\section*{The second-order $\Psi$ functional and conserving $GW\Gamma$ in a two-level gap model}

A self-energy $\Sigma[G,W]$ and a polarisability $P[G,W]$ are called $\Psi$-derivable when both are derivatives of one functional $\Psi[G,W]$ of the Green's function $G$ and the screened interaction $W$. At second order in $W$ this requirement pairs the $G3W2$ self-energy with the first-order vertex correction to $P$. We derive the pairing and evaluate both members in closed form for one valence and one conduction level. The same model then shows that no $\Psi$ exists if $G3W2$ is combined with the Bethe--Salpeter ladder in $P$.

\subsection*{Model and conventions}

We take a valence level $v$ at $-\Delta/2$ and a conduction level $c$ at $+\Delta/2$, each with two spin states $s$, and fill them with two electrons. The electrons interact through a single charge mode $\rho$:
\begin{equation}\label{eq:H}
H=\frac{\Delta}{2}\sum_s\left(c_s^\dagger c_s-v_s^\dagger v_s\right)+\frac U2\rho^2,\qquad
\rho=\sum_s\left(c_s^\dagger v_s+v_s^\dagger c_s\right),
\end{equation}
with $0<U<\Delta$. With one mode, $W$ is a scalar even function of time, and each vertex carries the $2\times2$ matrix $\sigma$ that exchanges $v$ and $c$. The Hamiltonian conserves the parity of the number of conduction electrons. We keep this symmetry, so $G$ is diagonal and the Hartree energy $U\langle\rho\rangle^2/2$ vanishes.

We set $\hbar=1$, put the chemical potential at zero and work in imaginary time with inverse temperature $\beta\to\infty$. With $\psi=(v,c)$, the Green's function is $G_{12}=-\langle T\psi(\tau_1)\psi^\dagger(\tau_2)\rangle$. Transforms are $f(i\omega)=\int d\tau\,e^{i\omega\tau}f(\tau)$ with $\tau=\tau_1-\tau_2$. An instantaneous interaction $U\delta(\tau)$ is the limit of a narrow even peak, taken after all integrations; this corresponds to the operator ordering of $\rho^2$ in \eqref{eq:H}. The Dyson equations are
\begin{equation}\label{eq:dyson}
G^{-1}=G_0^{-1}-\Sigma,\qquad W^{-1}=U^{-1}-P,
\end{equation}
where $G_0$ belongs to $U=0$. The symbol $\mathrm{Tr}$ sums over levels and spin, and $\mathrm{tr}$ includes the times:
\begin{equation}
\mathrm{tr}\,\Sigma G=\frac1\beta\int d\tau_{1}d\tau_{2}\,\mathrm{Tr}\,\Sigma_{12}G_{21},\qquad
\mathrm{tr}\,PW=\frac1\beta\int d\tau_1d\tau_2\,P_{12}W_{21}.
\end{equation}
Below, a bare integral sign runs over all times that do not appear on the left-hand side.

\subsection*{The general statement}

The functional $\Psi=\sum_n\Psi_n$ is the sum of closed skeleton diagrams, each with its symmetry factor. A skeleton has no Hartree tadpole, no self-energy insertion in a $G$ line and no polarisation insertion in a $W$ line. With $G$ and $W$ as independent variables, $\Sigma_n$ and $P_n$ are defined by
\begin{equation}\label{eq:var}
\delta\Psi_n=\mathrm{tr}\,\Sigma_n\,\delta G-\tfrac{1}{2}\,\mathrm{tr}\,P_n\,\delta W .
\end{equation}
A diagram of order $n$ has $n$ lines $W$ and therefore $2n$ vertices. One $G$ line leaves each vertex, so there are $2n$ lines $G$. Hence $\Psi_n$ is homogeneous of degree $2n$ in $G$ and of degree $n$ in $W$, and Euler's theorem gives
\begin{equation}\label{eq:euler}
\Psi_n=\frac1{2n}\,\mathrm{tr}\,\Sigma_nG=-\frac1{2n}\,\mathrm{tr}\,P_nW .
\end{equation}
The two traces have equal magnitude and opposite sign for any $G$ and $W$, whether or not these solve \eqref{eq:dyson}. The counting does not depend on the size of the model: for electrons in a solid, each label also contains a position and $\sigma$ is replaced by $1$.

At $n=2$, the ring of two bubbles has a polarisation insertion, and the loop with uncrossed $W$ lines has a self-energy insertion. This leaves the loop with crossed lines. Each $W$ line carries a factor $-1$, and the first two loops have two and four cyclic symmetries:
\begin{equation}\label{eq:psi}
\begin{aligned}
\Psi_1&=-\frac1{2\beta}\int W_{12}\,\mathrm{Tr}\,\sigma G_{12}\sigma G_{21},\\
\Psi_2&=\frac1{4\beta}\int W_{13}W_{24}\,\mathrm{Tr}\,\sigma G_{12}\sigma G_{23}\sigma G_{34}\sigma G_{41}.
\end{aligned}
\end{equation}
The first term gives the $GW$ pair $(\Sigma_1)_{12}=-W_{12}\,\sigma G_{12}\sigma$ and $(P_1)_{12}=\mathrm{Tr}\,\sigma G_{12}\sigma G_{21}$. In $\Psi_2$, removing any of the four $G$ lines gives the same diagram, and so does removing either $W$ line. Thus
\begin{equation}\label{eq:second}
\begin{aligned}
(\Sigma_2)_{14}&=\int W_{13}W_{24}\,\sigma G_{12}\sigma G_{23}\sigma G_{34}\sigma,\\
(P_2)_{13}&=-\int W_{24}\,\mathrm{Tr}\,\sigma G_{12}\sigma G_{23}\sigma G_{34}\sigma G_{41}.
\end{aligned}
\end{equation}
The self-energy $\Sigma_2$, with three $G$ and two $W$, is $G3W2$. The sums $\Sigma_1+\Sigma_2$ and $P_1+P_2$ can be written as $\Sigma_{14}=-\int W_{13}\,\sigma G_{12}\Gamma_{24;3}$ and $P_{13}=\int\mathrm{Tr}\,\sigma G_{12}\Gamma_{24;3}G_{41}$ with the same first-order vertex,
\begin{equation}\label{eq:vertex}
\Gamma_{24;3}=\sigma\,\delta_{23}\delta_{34}-W_{24}\,\sigma G_{23}\sigma G_{34}\sigma .
\end{equation}
On this page, self-consistent $GW\Gamma$ means solving \eqref{eq:dyson} with this vertex in both places.

\subsection*{Why the scheme is conserving}

By \eqref{eq:var}, the two Dyson equations are the stationarity conditions of
\begin{equation}
F=-\mathrm{tr}\ln(-G^{-1})-\mathrm{tr}\,(G_0^{-1}G-1)+\Psi
+\tfrac{1}{2}\,\mathrm{tr}\left[\frac WU-1-\ln\frac WU\right],
\end{equation}
also when $\Psi$ is truncated to $\Psi_1+\Psi_2$. Eliminating $W$ through its stationarity condition turns the last two terms into a functional $\Phi[G]$ with $\delta\Phi/\delta G=\Sigma$. For states with $\langle\rho\rangle\neq0$ the Hartree energy is added to $\Phi$. Baym's theorem then applies: a $\Phi$-derivable approximation, solved self-consistently, conserves particle number and, for a time-independent Hamiltonian, energy.

At the stationary point, $dF/dU$ equals the explicit derivative with respect to $U$. With $W-U=UPW$ and \eqref{eq:euler}, the interaction energy is
\begin{equation}\label{eq:eint}
U\frac{dF}{dU}=-\tfrac{1}{2}\,\mathrm{tr}\,PW=\tfrac{1}{2}\,\mathrm{tr}\,\Sigma G .
\end{equation}
The middle form is $U\langle\rho^2\rangle/2$ computed from the density response $\chi=P/(1-UP)$, because $PW=U\chi$. The last form is the Galitskii--Migdal interaction energy. The trace identity makes the two routes agree.

\subsection*{Closed forms in the model}

Take a trial Green's function with one pole per level and a gap $E=2h>0$:
\begin{equation}\label{eq:trial}
G_c(\tau)=-\theta(\tau)e^{-h\tau},\qquad G_v(\tau)=\theta(-\tau)e^{h\tau}.
\end{equation}
Its transforms are $G_c(z)=1/(z-h)$ and $G_v(z)=1/(z+h)$, with $z=i\omega$. We leave $W(\tau)$ arbitrary, even and integrable, and define
\begin{equation}\label{eq:K}
K(p)=\int_0^\infty d\tau\,W(\tau)e^{-p\tau},\qquad J=2{K(E)}.
\end{equation}

\paragraph{The functional and the polarisability.}
Since $\sigma$ exchanges the levels, $c$ and $v$ alternate around every loop. The bubble is $P_1(\tau)=-2e^{-E|\tau|}$, where the factor 2 comes from spin.

In $\Psi_2$, consider the assignment $c,v,c,v$ to the lines $12,23,34,41$. The step functions put both $\tau_1$ and $\tau_3$ later than both $\tau_2$ and $\tau_4$. If $y>0$ is the interval between the early pair and the late pair, the product of the four propagators is
\begin{equation}
\exp\left[-E\left(|\tau_1-\tau_3|+|\tau_2-\tau_4|+2y\right)\right].
\end{equation}
One $W$ line lies within each pair, so the integral factorises. Each pair gives $J$, and $y$ gives $1/(2E)$. Spin and the time-reversed assignment $v,c,v,c$ supply a factor 4. For $P_2$ we omit $W_{13}$ and leave $\tau_1-\tau_3$ unintegrated. The results are
\begin{equation}\label{eq:closed}
\Psi_1=J,\qquad \Psi_2=\frac{J^2}{2E},\qquad
P_1(i\nu)=-\frac{4E}{\nu^2+E^2},\qquad P_2=\frac JE\,P_1 .
\end{equation}

\paragraph{The self-energy.}
Particle--hole symmetry gives $\Sigma_v(z)=-\Sigma_c(-z)$, so we compute $\Sigma_c$. In $\Sigma_2$ the lines $12,23,34$ are then $v,c,v$, and their product is negative. The step functions require $\tau_1<\tau_2$, $\tau_3<\tau_2$ and $\tau_3<\tau_4$, which allows five time orderings.

In four of them the pair $\tau_1,\tau_3$ precedes the pair $\tau_2,\tau_4$. Each pair gives $K(z+h)+K(E)$, one term for each internal order. The interval between the pairs is crossed by three propagators and gives $1/(z+3h)$. The fifth ordering, $\tau_3<\tau_4<\tau_1<\tau_2$, gives a term $R$:
\begin{equation}\label{eq:sigma}
\begin{aligned}
\Sigma_{1c}(z)&=-K(z+h),\\
\Sigma_{2c}(z)&=-\frac{[K(z+h)+K(E)]^2}{z+3h}-R(z),\\
R(z)&=\int_0^\infty dy\,e^{(z-h)y}\left[\int_0^\infty dt\,W(t+y)e^{-Et}\right]^2 .
\end{aligned}
\end{equation}
For an instantaneous part plus one mode of frequency $\Omega>0$, that is $W(\tau)=U\delta(\tau)+g\,e^{-\Omega|\tau|}$, the integrals are
\begin{equation}\label{eq:pole}
K(p)=\frac U2+\frac{g}{p+\Omega},\qquad
R(z)=\frac{g^2}{(E+\Omega)^2\,(h+2\Omega-z)} .
\end{equation}

\subsection*{Comparison with the general statement}

In $\mathrm{tr}\,\Sigma G$, the factor $G_c(-\tau)$ selects the part of $\Sigma_c$ with $\tau<0$. Call its transform $\Sigma_c^<(z)$; it consists of all terms in \eqref{eq:sigma} except $R$. The two levels and the two spins contribute equally, so
\begin{equation}\label{eq:traces}
\mathrm{tr}\,\Sigma G=-4\,\Sigma_c^<(h),\qquad
\mathrm{tr}\,\Sigma\,\partial_EG=-2\,\frac{d\Sigma_c^<}{dz}\bigg|_{z=h}.
\end{equation}
The traces $\mathrm{tr}\,P_nW=\int d\tau\,P_n(\tau)W(\tau)$ follow from \eqref{eq:closed} and \eqref{eq:K}. The three separately computed quantities are:

\begin{center}
\begin{tabular}{cccccc}
$n$ & $G$ lines & $W$ lines & $\Psi_n$ & $\mathrm{tr}\,\Sigma_nG$ & $\mathrm{tr}\,P_nW$\\ \hline
1 & 2 & 1 & $J$ & $2J$ & $-2J$\\
2 & 4 & 2 & $J^2/(2E)$ & $2J^2/E$ & $-2J^2/E$
\end{tabular}
\end{center}

This is \eqref{eq:euler}, with weights $1/2$ and $1/4$, for arbitrary $W(\tau)$.

The closed forms also satisfy \eqref{eq:var} for variations that are not rescalings. A change of $W$ gives $\delta J=\int d\tau\,e^{-E|\tau|}\delta W(\tau)$, and hence $\delta\Psi_2=(J/E)\,\delta J=-\frac{1}{2}\mathrm{tr}\,P_2\,\delta W$. A change of the gap at fixed $W$ gives, from \eqref{eq:sigma} and \eqref{eq:traces},
\begin{equation}\label{eq:dE}
\mathrm{tr}\,\Sigma_2\,\partial_EG=\frac{4K(E)K'(E)}{E}-\frac{2{K(E)}^2}{E^2}=\partial_E\Psi_2 .
\end{equation}
In the same way, $\mathrm{tr}\,\Sigma_1\,\partial_EG=2{K'(E)}=\partial_E\Psi_1$.

\subsection*{Self-consistency and the gap}

\paragraph{Screening at fixed $G$.}
According to \eqref{eq:closed}, $P_1+P_2=-4(E+J)/(\nu^2+E^2)$ depends on $W$ through the single number $J$. The Dyson equation for $W$ therefore returns the form used in \eqref{eq:pole}, with
\begin{equation}
\Omega^2=E^2+4U(E+J),\qquad g=-\frac{2U^2(E+J)}{\Omega}.
\end{equation}
Inserting these into $J=U+2g/(E+\Omega)$ closes the loop:
\begin{equation}\label{eq:cubic}
J=\frac{UE}{\Omega},\qquad \Omega^3-A\,\Omega-B=0,
\end{equation}
where $A=E^2+4UE$ and $B=4U^2E$. By Descartes' rule of signs the cubic has one positive root. For $U\le E$ it is
\begin{equation}\label{eq:root}
\Omega=2\sqrt{\frac A3}\,\cos\left\{\frac13\arccos\left[\frac B2\left(\frac3A\right)^{3/2}\right]\right\}.
\end{equation}
This solves the screening equation, vertex included, to all orders in $U$ for the trial $G$.

\paragraph{Both equations together.}
The poles of \eqref{eq:sigma} give $G$ more than one pole per level, so we solve the coupled equations order by order in $U$. At first order $\Sigma_c=-U/2$, and $G$ has the form \eqref{eq:trial} with $E=\Delta-U$. Further corrections to $G$ are of order $U^2$ and enter $\Sigma$ at order $U^3$. From $W=U\delta(\tau)+U^2P_1+O(U^3)$ we get $K(p)=U/2-2U^2/(p+\Delta)+O(U^3)$. Through second order, therefore,
\begin{equation}
\Sigma_{1c}=-\frac U2+\frac{2U^2}{z+3\Delta/2},\qquad
\Sigma_{2c}=-\frac{U^2}{z+3\Delta/2}.
\end{equation}
The quasiparticle pole solves $z=\Delta/2+\Sigma_c(z)$, and the gap is twice its position:
\begin{equation}\label{eq:gaps}
\begin{aligned}
E_g^{GW}&=\Delta-U+2U^2/\Delta+O(U^3),\\
E_g^{GW\Gamma}&=\Delta-U+U^2/\Delta+O(U^3).
\end{aligned}
\end{equation}

\paragraph{Diagonalisation.}
The three two-electron spin singlets form a pseudospin 1 with $\rho=2S_x$ and $H=\Delta S_z+2US_x^2$. The states $S_z=\mp1$ have diagonal elements $U\mp\Delta$ and are coupled by $U$. The state $S_z=0$ has energy $2U$, and the spin triplet has energy zero. The ground-state energy is thus $U-r$, with $r=\sqrt{\Delta^2+U^2}$.

With one or three electrons, $\rho^2=1$ and the lowest energy is $(U-\Delta)/2$. The gap, defined as ionisation energy minus electron affinity, is
\begin{equation}\label{eq:ed}
E_g=2r-\Delta-U=\Delta-U+U^2/\Delta+O(U^4).
\end{equation}
Self-consistent $GW\Gamma$ reproduces the $U^2$ term, whereas self-consistent $GW$ doubles it.

The comparison of the series \eqref{eq:gaps} with the exact gap \eqref{eq:ed} is plotted against $U/\Delta$ at fixed $\Delta$, with both series cut off after $U^2$. The first-order gap $\Delta-U$ lies below the exact one, and at weak coupling the $GW$ series lies above it by about the same amount. The $G3W2$ term removes this overshoot, so the $GW\Gamma$ series follows the diagonalisation closely and rises slightly above it only at the larger couplings.

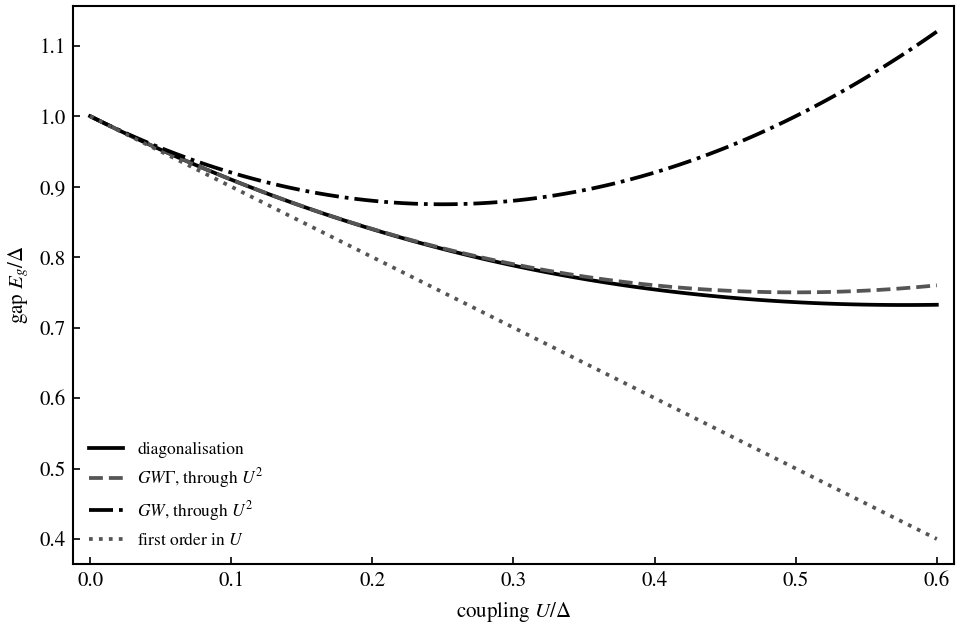

The operator $\rho$ connects the ground state to $S_z=0$, with excitation energy $r+U$ and squared matrix element $2(1-U/r)$. Hence
\begin{equation}
\chi=-\frac{4\Delta^2/r}{\nu^2+(r+U)^2},\qquad
P=\frac{\chi}{1+U\chi}=-\frac{4\Delta}{\nu^2+(\Delta-U)^2}+O(U^2).
\end{equation}
To first order this equals $P_1+P_2$ with $E=\Delta-U$ and $J=U$. The bubble alone has $\Delta-U$ in the numerator, and the vertex restores $\Delta$.

\subsection*{The ladder in $P$ with $G3W2$ in $\Sigma$}

The Bethe--Salpeter ladder $P_L$ results from iterating \eqref{eq:vertex}, with the middle $\sigma$ replaced by the full vertex. One counterexample disproves $\Psi$-derivability, so it suffices to take the trial $G$ and an instantaneous $W=w\,\delta(\tau)$ with $0<w<E$.

The two electron--hole propagators are $L_\pm=-1/(E\mp i\nu)$. Each rung exchanges them, so the two off-diagonal elements of the vertex obey $\Gamma_\pm=1-wL_\mp\Gamma_\mp$. Solving this pair of equations gives
\begin{equation}\label{eq:ladder}
P_L(i\nu)=2\left(L_+\Gamma_++L_-\Gamma_-\right)=-\frac{4(E+w)}{\nu^2+E^2-w^2}.
\end{equation}
Here $J=w$, and the terms of order $w^0$ and $w^1$ are $P_1$ and $P_2$.

Suppose that some functional generates both $\Sigma_1+\Sigma_2$ and a given $P$. On the family of trial functions labelled by $(E,w)$, its differential is $X\,dE+Y\,dw$. By \eqref{eq:var} and \eqref{eq:dE},
\begin{equation}
X=\mathrm{tr}\,(\Sigma_1+\Sigma_2)\,\partial_EG=-\frac{w^2}{2E^2},\qquad
Y=-\frac12\int\frac{d\nu}{2\pi}\,P(i\nu).
\end{equation}
The mixed derivatives must agree: $\partial_EY=\partial_wX$. Put $x=w/E$. For $P_1+P_2$ we have $Y=1+x$, and both derivatives equal $-w/E^2$. For the ladder,
\begin{equation}\label{eq:curl}
Y_L=\sqrt{\frac{1+x}{1-x}},\qquad
\partial_EY_L-\partial_wX=\frac xE\left[1-\frac1{(1-x)\sqrt{1-x^2}}\right].
\end{equation}
The bracket is negative for every $0<x<1$. Therefore no functional has both $\Sigma_1+\Sigma_2$ and $P_L$ as its derivatives. The difference starts as $-w^2/E^3$, which is the contribution of the two-rung ladder. That diagram belongs to $P_3$, and its partners in $\Sigma_3$ are missing from the self-energy.

An attempt to reconstruct $\Psi$ by integration then depends on the path. Around the rectangle $(E,0)\to(2E,0)\to(2E,w)\to(E,w)\to(E,0)$, the terms from $\Psi_1+\Psi_2$ cancel and leave
\begin{equation}\label{eq:loop}
\begin{aligned}
\oint(X\,dE+Y_L\,dw)&=M(2E,w)-M(E,w),\\
M(E,w)&=E\left[\arcsin x+1-\sqrt{1-x^2}-x-\tfrac12x^2\right].
\end{aligned}
\end{equation}
The two expressions for the interaction energy in \eqref{eq:eint} also separate:
\begin{equation}\label{eq:split}
\tfrac{1}{2}\,\mathrm{tr}\,(\Sigma_1+\Sigma_2)G=w(1+x),\qquad
-\tfrac{1}{2}\,\mathrm{tr}\,P_LW=w\sqrt{\frac{1+x}{1-x}} .
\end{equation}
Iterating the mixed scheme to self-consistency does not remove this difference. By \eqref{eq:euler} it equals $-\frac{1}{2}\mathrm{tr}\,(P_L-P_1-P_2)W$ for any $G$ and $W$. Its leading term follows from $G=G_0$ and $W=U\delta(\tau)$, and is $U^3/(2\Delta^2)$.

\subsection*{Numbers on the scale of the silicon gap}

We set the gap \eqref{eq:ed} equal to the fundamental gap of silicon, 1.12 eV (compiled value at 300 K, Wing 2021), and take an assumed coupling $U=0.2$ eV. All the following results belong to the zero-temperature model with this coupling. Inverting \eqref{eq:ed} with $a=E_g+U$ gives
\begin{equation}
\Delta=\tfrac13\left(a+2\sqrt{a^2-3U^2}\right)=1.2892\ \mathrm{eV}.
\end{equation}
The series \eqref{eq:gaps}, cut off as indicated, compare with the diagonalisation as follows.

\begin{center}
\begin{tabular}{lc}
Method & Gap (eV)\\ \hline
First order in $U$ & 1.0892\\
Self-consistent $GW$, through $U^2$ & 1.1512\\
Self-consistent $GW\Gamma$, through $U^2$ & 1.1202\\
Diagonalisation & 1.1200
\end{tabular}
\end{center}

For the trial $G$ with $E=E_g$, equations \eqref{eq:cubic} and \eqref{eq:root} give $\Omega=1.51$ eV and $J=149$ meV. The vertex correction to the polarisability is $P_2/P_1=0.133$. The next table lists the functional, the traces and the contribution $2\Sigma_{nc}(h)$ of each order to the gap, evaluated for this $G$ and $W$. All entries are in meV.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\Psi_n$ & $\mathrm{tr}\,\Sigma_nG$ & $\mathrm{tr}\,P_nW$ & $2\Sigma_{nc}(h)$\\ \hline
1 & $148.70$ & $297.39$ & $-297.39$ & $-148.70$\\
2 & $9.87$ & $39.48$ & $-39.48$ & $-20.18$
\end{tabular}
\end{center}

For the ladder we choose $w$ as the zero-frequency value of this screened interaction, $w=UE^2/\Omega^2=111$ meV, so that $x=0.0987$. The interaction energies \eqref{eq:split} are then 121.46 meV from the self-energy and 122.06 meV from the ladder, and the loop integral \eqref{eq:loop} is $-0.147$ meV. With $P_1+P_2$ in place of the ladder, both interaction energies are 121.46 meV and the loop integral is zero.